# Tilt gain of an oxide island

The map shows a modelled titanium dioxide island on silicon: a square pillar with vertical walls, tilted parallel to one edge. Titanium photoelectrons are generated uniformly in the oxide, travel straight and are attenuated exponentially along their path. No neighbouring island is in the way.

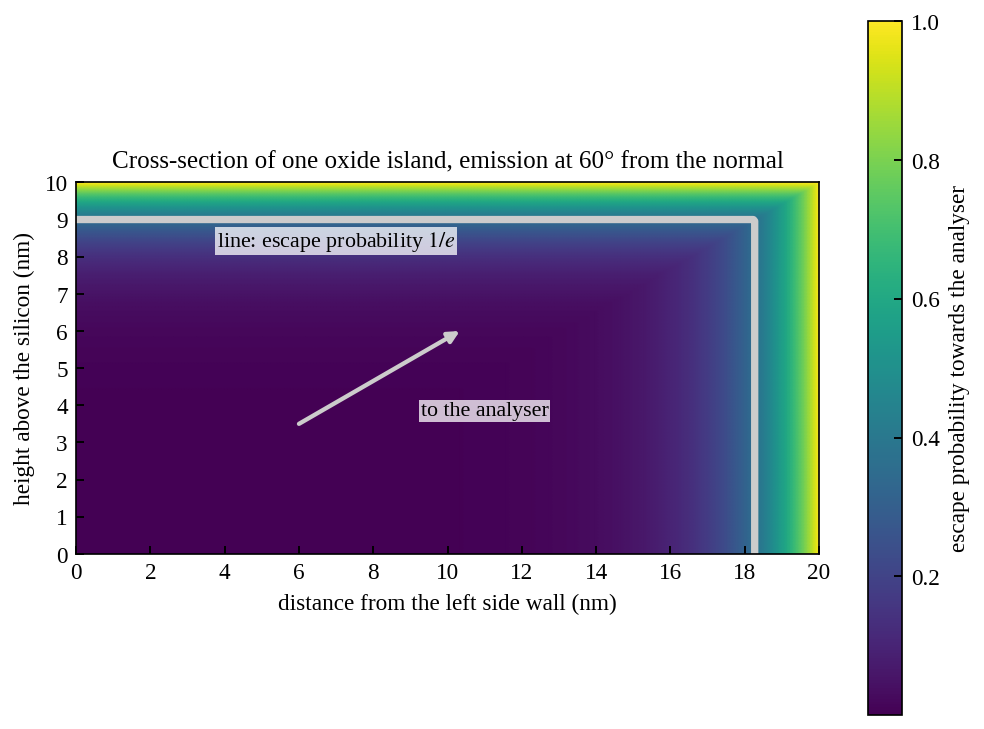

**Exercise.** Divide the island's titanium signal by that of a thick, flat oxide film covering the same sample area, measured at the same angle. By what factor does this ratio change when the emission angle goes from 0° to 60° from the normal? Take the attenuation length and the island's dimensions from the figure. Include the corner where the two bright bands meet.

## Solution

**Read the two escape depths.** The grey line lies $d_t\approx1.0$ nm below the top face and $d_s\approx1.7$ nm inside the right wall. These are the path length $L$, over which the escape probability falls to $1/e$, projected onto the two face normals:

$$L=\frac{d_t}{\cos60^\circ}\approx2.0\ \text{nm},\qquad L=\frac{d_s}{\sin60^\circ}\approx2.0\ \text{nm}.$$

Both faces give the same attenuation length, as they should.

**Integrate the map.** The signal is proportional to the escape probability integrated over the cross-section; the pillar's extent into the page cancels later. An exponential integrated inwards from a face gives its $1/e$ depth, so each band contributes its face length times that depth:

$$20\times1.0+10\times1.7=37\ \text{nm}^2.$$

This sum counts the corner too generously. An electron there leaves by the shorter route, so its escape probability is the larger of the two exponentials, not their sum. The smaller one must be subtracted. With depths $a$ and $b$ measured in units of $d_t$ and $d_s$, its integral is

$$d_td_s\iint e^{-\max(a,b)}\,da\,db=d_td_s\int_0^\infty 2m\,e^{-m}\,dm=2d_td_s\approx3.4\ \text{nm}^2,$$

because the region with $\max(a,b)<m$ is a square of area $m^2$. The island is many escape depths across, so the infinite limit is safe. The tilted signal is therefore about $33.6\ \text{nm}^2$.

**Compare with normal emission.** At 0° only the top face counts, with escape depth $L$:

$$20\times2.0=40\ \text{nm}^2.$$

The island's own signal thus falls to $33.6/40=0.84$ of its value. The thick film's signal falls to $\cos60^\circ=0.50$, since its escape depth is halved. The ratio changes by

$$\frac{0.84}{0.50}\approx1.7.$$

**What the number means.** The top face alone would give $(20/40)/0.50=1.0$, no gain at all. Everything above one comes from the side wall. A uniform film much thinner than $L$ would gain $1/\cos60^\circ=2$, so this island, five attenuation lengths tall, responds to tilting much as a very thin film does. A strong tilt gain alone does not establish that the oxide is thin.